Dear Marta,

Ring-polymer molecular dynamics (RPMD) gives the correlation function of q² in a harmonic well a set of frequencies that the well does not have. The seven problems below derive those frequencies, measure their weight against quantum mechanics, and show how they can disturb a computed O–H stretch band. The last one treats a model hydroxyl group in a gate oxide at 300 K.

CONVENTIONS

A particle of mass m sits in V(q) = ½mω²q². I write β = 1/(k_B T) and x = βħω. Frequencies are angular, and a wavenumber is the frequency divided by 2πc. The ring polymer has n beads with n odd, positions q_j with q_(j+n) = q_j, and the Hamiltonian

  H_n = Σ_j [ p_j²/(2m) + ½mω_n²(q_j − q_(j+1))² + V(q_j) ],  ω_n = n/(βħ).

Starting points are drawn from exp(−βH_n/n), and H_n also drives the motion. An observable A(q) is represented by its bead average A_n = (1/n) Σ_j A(q_j). "Connected" means that the product of the mean values has been subtracted. The mode index k runs from −(n−1)/2 to (n−1)/2.

PROBLEM 1. At which frequencies does the ring polymer vibrate in the well?

Solution. Newton's equation for bead j is

  q_j″ = −ω_n²(2q_j − q_(j+1) − q_(j−1)) − ω²q_j.

Insert q_j ∝ exp(2πijk/n). The bracket becomes 2 − 2cos(2πk/n) = 4 sin²(πk/n) times q_j, so that

  Ω_k² = ω² + ω_k²,  ω_k = 2ω_n |sin(πk/n)|.

For fixed k and n → ∞ the spring part tends to

  ω_k = 2π|k|/(βħ),

which is the magnitude of the k-th Matsubara frequency. The mode k = 0 moves all beads together. This is the centroid, and it vibrates at the physical frequency ω. Each pair ±k with k ≠ 0 vibrates at a higher frequency, set partly by the temperature.

PROBLEM 2. Find the connected RPMD correlation function of q².

Solution. The cosine and sine combinations of the modes ±k, together with the centroid mode, give real coordinates Q_k related to the q_j by an orthogonal transformation. Hence Σ_j q_j² = Σ_k Q_k², and the observable is

  A_n = (1/n) Σ_k Q_k².

Each Q_k is an independent harmonic oscillator at inverse temperature β/n. Its thermal variance is n/(βmΩ_k²). Its initial velocity is uncorrelated with its initial position, so

  ⟨Q_k(0)Q_k(t)⟩ = n cos(Ω_k t)/(βmΩ_k²).

For two Gaussian variables X and Y of zero mean, ⟨X²Y²⟩ − ⟨X²⟩⟨Y²⟩ = 2⟨XY⟩². Apply this to each mode. The factor n² cancels the 1/n² from the two bead averages:

  C_RP(t) = Σ_k 2cos²(Ω_k t)/(βmΩ_k²)²
          = Σ_k [1 + cos(2Ω_k t)]/(βmΩ_k²)².

The function contains a constant and the frequencies 2Ω_k. For k = 0 this is the overtone 2ω. The others contain the springs.

For the linear observable q the bead average is the centroid, which contains k = 0 alone, and the correlation function oscillates at ω. The square lets the internal modes in.

PROBLEM 3. Find the quantum function with which C_RP(t) is to be compared.

Solution. The RPMD function stands for the Kubo-transformed correlation function

  C_Q(t) = (1/β) ∫₀^β dλ Tr[e^(−(β−λ)H) q² e^(−λH) q²(t)]/Z − ⟨q²⟩²,

where q²(t) is the Heisenberg operator and Z = Tr e^(−βH). Evaluate the trace in the oscillator states a = 0, 1, 2, …, whose populations are p_a = (1 − e^(−x)) e^(−ax). The nonzero matrix elements of q² are

  ⟨a|q²|a⟩ = (ħ/2mω)(2a + 1),
  ⟨a+2|q²|a⟩ = (ħ/2mω) √((a+1)(a+2)),

and the transposes of the latter. They connect states whose energies differ by 0 or 2ħω, so the frequencies are 0 and 2ω.

The diagonal elements give the constant part. After subtraction of the squared mean it is (ħ/2mω)² times four times the variance of a. That variance is e^(−x)/(1 − e^(−x))² = 1/[4 sinh²(x/2)], so the constant is (ħ/2mω)²/sinh²(x/2).

For the pair a, a+2 the λ integral gives p_a(1 − e^(−2x))/(2x). The two orders of the pair add to 2cos(2ωt). With Σ_a p_a(a+1)(a+2) = 2/(1 − e^(−x))², the oscillating part has the amplitude

  (ħ/2mω)² · 2(1 − e^(−2x))/[x(1 − e^(−x))²] = (ħ/2mω)² sinh x/[x sinh²(x/2)].

Together,

  C_Q(t) = (ħ/2mω)² [1 + (sinh x/x) cos(2ωt)]/sinh²(x/2).

None of the frequencies 2Ω_k with k ≠ 0 appears. In C_RP(t) they are therefore spurious: they belong to the springs.

PROBLEM 4. C_RP and C_Q have different frequencies. How far do they agree at short times?

Solution. Take n → ∞ and start from the partial-fraction series Σ_k 1/(k² + y²) = (π/y) coth(πy). With y = x/(2π) it becomes

  S₁ = Σ_k 1/Ω_k² = [βħ/(2ω)] coth(x/2).

Differentiation with respect to ω gives

  S₂ = Σ_k 1/Ω_k⁴ = −(1/2ω) dS₁/dω
     = [βħ/(4ω³)] coth(x/2) + (βħ)²/[8ω² sinh²(x/2)].

At t = 0 the RPMD function is 2S₂/(βm)². Use 2coth(x/2) = sinh x/sinh²(x/2) to obtain

  C_RP(0) = (ħ/2mω)² [1 + sinh x/x]/sinh²(x/2) = C_Q(0).

The initial values agree.

Next take two time derivatives at t = 0. At finite n each RPMD term contributes −4Ω_k²/(βmΩ_k²)², and the sum tends to

  −4S₁/(βm)² = −2ħ coth(x/2)/(βm²ω).

The quantum function gives −4ω² times its oscillating amplitude, which is the same expression. The odd derivatives vanish at t = 0 for both functions, at any finite n.

The fourth derivative separates them. Each RPMD mode contributes 16Ω_k⁴/(βmΩ_k²)² = 16/(βm)², whatever its frequency, so that

  C_RP⁗(0) = 16n/(βm)²,  C_Q⁗(0) = 8ħω coth(x/2)/(βm²).

The first grows in proportion to the number of beads, and the second is fixed. Correct initial values and curvatures thus do not certify the spectrum: the same total at t = 0 is distributed over different frequencies.

PROBLEM 5. How strong are the spurious lines compared with the overtone at 2ω?

Solution. In C_RP the amplitude of cos(2Ω_k t) is 1/(βmΩ_k²)² for each k. The modes k and −k have the same frequency and add. Relative to the line at 2ω, the spurious line k ≥ 1 has the height

  r_k = 2(ω/Ω_k)⁴ = 2/[1 + (ω_k/ω)²]².

The first spurious line is higher than the overtone when r₁ > 1, that is, when ω₁² < (√2 − 1)ω². With ω₁ = 2πk_B T/ħ this reads

  T < T* = ħω √(√2 − 1)/(2πk_B).

A stiff mode at low temperature meets this condition.

The fraction of the initial value C_RP(0) carried by the line at 2ω follows from S₂:

  f_RP = 1/(2ω⁴S₂),  ω⁴S₂ = (x/4) coth(x/2) + x²/[8 sinh²(x/2)].

The constant part of C_RP carries one half of the initial value, since each mode contributes equally to the constant and to its line. In the quantum function the constant part carries the fraction x/(x + sinh x), and the overtone carries the rest.

PROBLEM 6. An infrared band of the stretch is computed from a dipole that may be linear in the stretch coordinate. How can internal modes of another, softer vibration still reach it?

Solution. Let R be the stretch coordinate, with mass M and frequency ω_h. Let s be the soft coordinate, with mass m and frequency ω_s. From here on Ω_k² = ω_s² + ω_k² refers to the soft coordinate. I treat three couplings in turn.

(a) Coupling γRs. Summed over the beads, it joins the mode k of R to the mode k of s. The centroid of R is joined to the centroid of s and to no internal mode. Equality of two frequencies is therefore not enough for a resonance: the coupling must also connect the modes.

(b) Coupling gRs². Average the forces on the R beads. The springs cancel, and the centroid R̄ obeys

  M R̄″ = −Mω_h² R̄ − g (1/n) Σ_j s_j².

To first order in g, the driving term is the uncoupled bead average of s², which is the observable of Problem 2. It fluctuates at 2Ω_k. The resonance condition is

  ω_h = 2Ω_k,  or  ω_h² = 4[ω_s² + (2πk/βħ)²]  for n → ∞.

For the rate of growth, let the soft beads start from their uncoupled thermal distribution. The fluctuation of the drive at 2Ω_k has the correlation function c_k cos(2Ω_k t), with c_k = 2/(βmΩ_k²)² for a pair ±k and c₀ = 1/(βmω_s²)². It adds to the variance of the first-order displacement of R̄ the amount

  [g²c_k/(M²ω_h²)] |J|²,  J = ∫₀^t du sin(ω_h u) exp(2iΩ_k u).

Write the sine as two exponentials. One part of J oscillates at the sum of the frequencies, and its magnitude is at most 1/(2Ω_k + ω_h). The other contains the detuning δ = 2Ω_k − ω_h and has the magnitude

  |sin(δt/2)/δ|.

It first peaks at t = π/|δ| with the value 1/|δ|. At δ = 0 it becomes t/2, so the root-mean-square displacement due to this pair grows as

  g t/(√2 βmMΩ_k²ω_h)

at leading order in t, within first order in g. The centroid itself now carries the disturbance, and a dipole linear in R̄ reports it.

(c) Coupling κRs³. The drive is now the bead average of s³. For zero-mean Gaussian variables, ⟨X³Y³⟩ = 9⟨X²⟩⟨Y²⟩⟨XY⟩ + 6⟨XY⟩³. The correlation between two beads is

  ⟨s_j(0)s_l(t)⟩ = Σ_k cos(Ω_k t) exp[2πik(j−l)/n]/(βmΩ_k²).

Averaging its cube over both beads keeps the triples of indices whose sum is zero modulo n. Among them are (2l, −l, −l) and (−2l, l, l), here with l as a positive mode index. Each can be ordered in three ways, and together they contribute

  36 cos(Ω_2l t) cos²(Ω_l t)/[(βm)³ Ω_2l² Ω_l⁴].

Since cos² has the mean value ½, this contains cos(Ω_2l t) with a positive coefficient. A resonance with a single internal frequency is thus possible for even k = 2l:

  ω_h² = ω_s² + (2πk/βħ)²  for n → ∞.

The two conditions have different origins. The pair resonance 2Ω_k comes from a coupling cubic in the coordinates, and the single resonance Ω_k shown here comes from a quartic one.

PROBLEM 7. Apply this to the O–H stretch of a model hydroxyl group in a gate oxide at 300 K. The assumed harmonic wavenumbers are 3600 cm⁻¹ for the stretch and 1200 cm⁻¹ for a softer bend. Which features of an RPMD spectrum are spurious, and how can you recognise them?

Solution. The Matsubara frequency ω₁ = 2πk_B T/ħ corresponds to the wavenumber

  k_B T/(ħc) = 1310 cm⁻¹.

First consider the square of the stretch coordinate. Problems 2 and 5, with ω = ω_h and n → ∞, give these lines:

  k = 0:  7200 cm⁻¹, relative height 1
  k = 1:  7662 cm⁻¹, relative height 1.56
  k = 2:  8905 cm⁻¹, relative height 0.855
  k = 3:  1.066 × 10⁴ cm⁻¹, relative height 0.416

The line k = 0 is the overtone. The line k = 1 is spurious and higher than the overtone, in accord with T* = 531 K, which lies above the chosen temperature. Here x = 17.3. The overtone carries the fraction 0.116 of C_RP(0), and the constant part carries one half. In the quantum function the constant part carries 1.10 × 10⁻⁶, and the overtone carries the rest.

Now let the bend drive the stretch through gRs². Its own overtone lies at 2400 cm⁻¹, which is 1200 cm⁻¹ below the stretch. The first spurious pair drives at

  2√(1200² + 1310²) cm⁻¹ = 3553 cm⁻¹,

which is 46.8 cm⁻¹ below the stretch. The difference-frequency part of the response peaks after 1/(2c × detuning in wavenumbers) = 357 fs. Compare its peak root-mean-square value with that of the k = 0 drive. The factors g, M, m, β and ω_h cancel, leaving

  √2 (ω_s/Ω₁)² |2ω_s − ω_h|/|2Ω₁ − ω_h| = 16.6.

In this model the difference-frequency part of the stretch's response has a peak root-mean-square value 16.6 times as large for the spurious drive as for the bend's own overtone.

The two frequencies coincide at the temperature

  T_pair = ħ√(ω_h²/4 − ω_s²)/(2πk_B) = 307 K.

At 300 K the coincidence would instead require a bend at 1234 cm⁻¹. The single resonance of part (c) with k = 2 occurs at

  T_single = ħ√(ω_h² − ω_s²)/(4πk_B) = 389 K.

Temperature provides the test you can run. Keep the potential fixed and raise T to 330 K. The spurious drive moves from 3553 to 3751 cm⁻¹, while the bend's overtone stays at 2400 cm⁻¹, because ω_s contains no temperature. The bead number gives a second handle. With 33 beads at 300 K, the finite-n formula of Problem 1 puts the drive at 3550.3 cm⁻¹, against 3553.2 cm⁻¹ for n → ∞.

The temperature test is plotted here for n → ∞, with the harmonic wavenumbers held at 3600 cm⁻¹ for the stretch and 1200 cm⁻¹ for the bend. The spurious drive 2Ω₁ climbs with T and crosses the stretch at T_pair = 307 K, while the bend's overtone 2ω_s stays level.

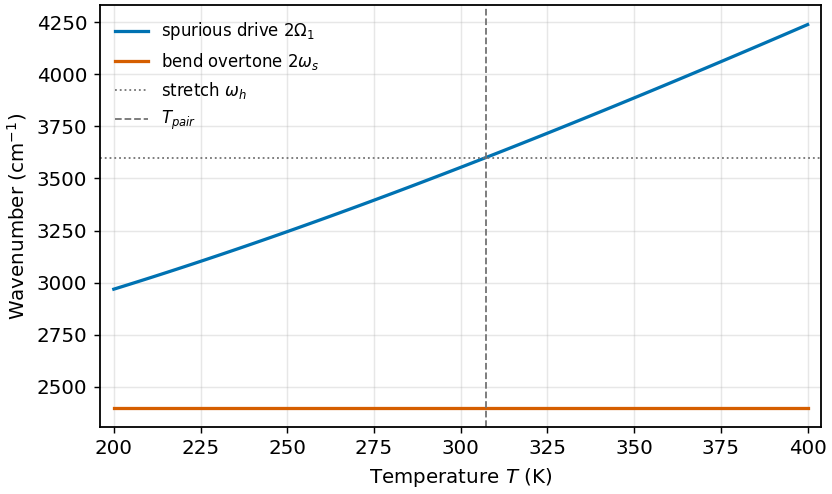

In this harmonic model with weak coupling, a feature that follows 2√(ω_s² + ω₁²) as T changes belongs to the ring polymer, and one that stays at 2ω_s belongs to the bend.

Yours,
Henrik